# Solution key: the single-pole assumption in overdriven thermo-optic switching

**Problem.** An undercut silicon switch is modelled with assumed parameters: waveguide time constant $\tau=$ 100 µs, heater lag $\tau_2=$ 2 µs and maximum power $P_{max}=$ 10 mW. The heater power obeys $0\le P\le P_{max}$. The switch must go (i) from the unheated state to the state held by $P_f=$ 2 mW, and (ii) from the state held by $P_i=$ 4 mW down to that same state. Find the shortest times with one pole, then the first correction due to the heater lag.

**Conventions.** The phase $\varphi$ is measured from the unheated state, and the held phase is proportional to power. Write $u=P/P_{max}$, $r=P_f/P_{max}$, $r_i=P_i/P_{max}$ and $\varepsilon=\tau_2/\tau<1$, with $0<r<r_i\le1$. Let $\psi$ be $\varphi$ divided by the phase held at $P_{max}$. "Arrival" means that constant power $P_f$ holds the whole thermal state from then on.

## (a) One pole

With $\tau\dot\psi=u-\psi$, full power from rest gives $\psi=1-e^{-t/\tau}$, and zero power gives $\psi=r_ie^{-t/\tau}$. Setting $\psi=r$ yields

$$t_h=\tau\ln\frac{P_{max}}{P_{max}-P_f},\qquad t_c=\tau\ln\frac{\varphi_i}{\varphi_f}.$$

These are the shortest times, because the two drives give the largest and smallest possible $\dot\psi$ at each $\psi$.

## (b) Where the assumption enters

It enters at "setting $\psi=r$". With one state variable, the correct phase is also the correct state. Now let the heater store heat and pass on a normalised power $q$:

$$\tau_2\dot q=u-q,\qquad \tau\dot\psi=q-\psi .$$

Arrival now requires two conditions, $q=r$ and $\psi=r$. Define modes by $\tau_k\dot x_k=u-x_k$, with $\tau_1=\tau$. Then

$$q=x_2,\qquad \psi=\frac{x_1-\varepsilon x_2}{1-\varepsilon},$$

so arrival is equivalent to $x_1=x_2=r$.

If full power from rest is stopped at $t_h$, then $x_1=r$ but $x_2=1-(1-r)^{1/\varepsilon}$. The phase is short of its target by the fraction $\varepsilon(x_2-r)/[(1-\varepsilon)r]$, here 8.16 %.

## (c) Corrected heating time

Apply $u=1$, then $u=0$ for a final interval $b$, and arrive at time $T$. Integrating each mode gives

$$e^{-b/\tau_k}-e^{-T/\tau_k}=r,\qquad k=1,2.$$

The slow condition gives $e^{-T/\tau}\le1-r$, hence $T\ge t_h$. At fixed $r$, the term $e^{-T/\tau_2}$ therefore vanishes faster than any power of $\varepsilon$ as $\varepsilon\to0$. Dropping it gives $b=\tau_2\ln(1/r)$, and the slow condition becomes

$$T=-\tau\ln\left(r^{\varepsilon}-r\right).$$

Since $r^\varepsilon=1+\varepsilon\ln r+O(\varepsilon^2)$,

$$\boxed{T_h=t_h+\tau_2\,\frac{\ln(1/r)}{1-r}+O(\tau_2^2/\tau)}$$

## (d) Corrected cooling time

Apply $u=0$, then $u=1$ for a final interval $b$. This last pulse brings the heater back up to its holding state. The conditions are

$$r_ie^{-T/\tau_k}+1-e^{-b/\tau_k}=r .$$

The slow condition gives $T\ge t_c$, so the exponential $e^{-T/\tau_2}$ drops out as before. Then $b=\tau_2\ln[1/(1-r)]$ and

$$T=-\tau\ln\frac{r-1+(1-r)^\varepsilon}{r_i},$$

$$\boxed{T_c=t_c+\tau_2\,\frac{\ln[1/(1-r)]}{r}+O(\tau_2^2/\tau)}$$

## (e) Why no other drive is faster

Suppose a drive arrives sooner. Precede it by waiting in the initial state, so that it also lasts $T$, and call it $v$. Let $w=u-v$ and let $\theta$ be the time remaining before arrival. Equal initial and final states require

$$\int_0^T w\,e^{-\theta/\tau_k}\,d\theta=0,\qquad k=1,2.$$

The combination

$$f(\theta)=e^{-\theta/\tau}\left[1-e^{(b-\theta)(1/\tau_2-1/\tau)}\right]$$

is negative for $\theta<b$ and positive for $\theta>b$. For heating $wf\ge0$ throughout, and for cooling $wf\le0$. Because $\int_0^T wf\,d\theta=0$, $w$ vanishes almost everywhere. This contradicts the waiting period, in which $v$ equals $0$ (heating) or $r_i$ (cooling) while $u$ equals $1$ or $0$.

## (f) Size in the model switch

The last row solves both mode conditions numerically, with every exponential kept.

| Time in µs | Heating | Cooling |
|---|---|---|
| One pole | 22.3 | 69.3 |
| First correction | 4.02 | 2.23 |
| Corrected time | 26.34 | 71.55 |
| Numerical solution | 26.35 | 71.57 |

**Answer.** The heater lag lengthens the shortest heating time by 18.0 % and the shortest cooling time by 3.22 %, to first order in $\tau_2$. Heating ends with 3.22 µs at zero power; cooling ends with 0.446 µs at full power. These values belong to the model with the assumed parameters, constant $\tau$ and $\tau_2$, and phase linear in power.

For which target powers does the heater lag matter most? The plot shows the first-order lengthening of each shortest time, relative to its one-pole value, against $P_f$, with $P_i=$ 4 mW, $P_{max}=$ 10 mW, $\tau=$ 100 µs and $\tau_2=$ 2 µs held fixed. Heating is affected most at low $P_f$ and cooling as $P_f$ approaches $P_i$, in each case where the one-pole time itself becomes short.

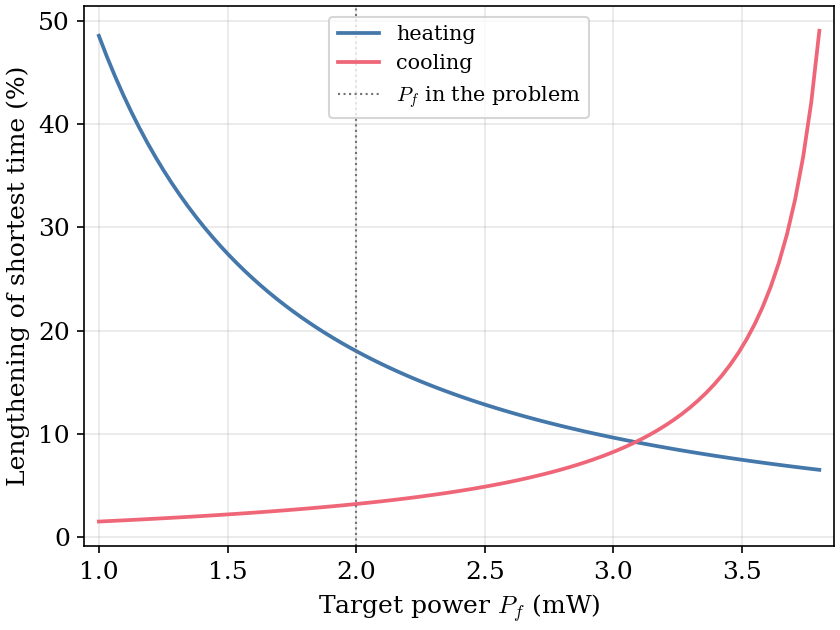

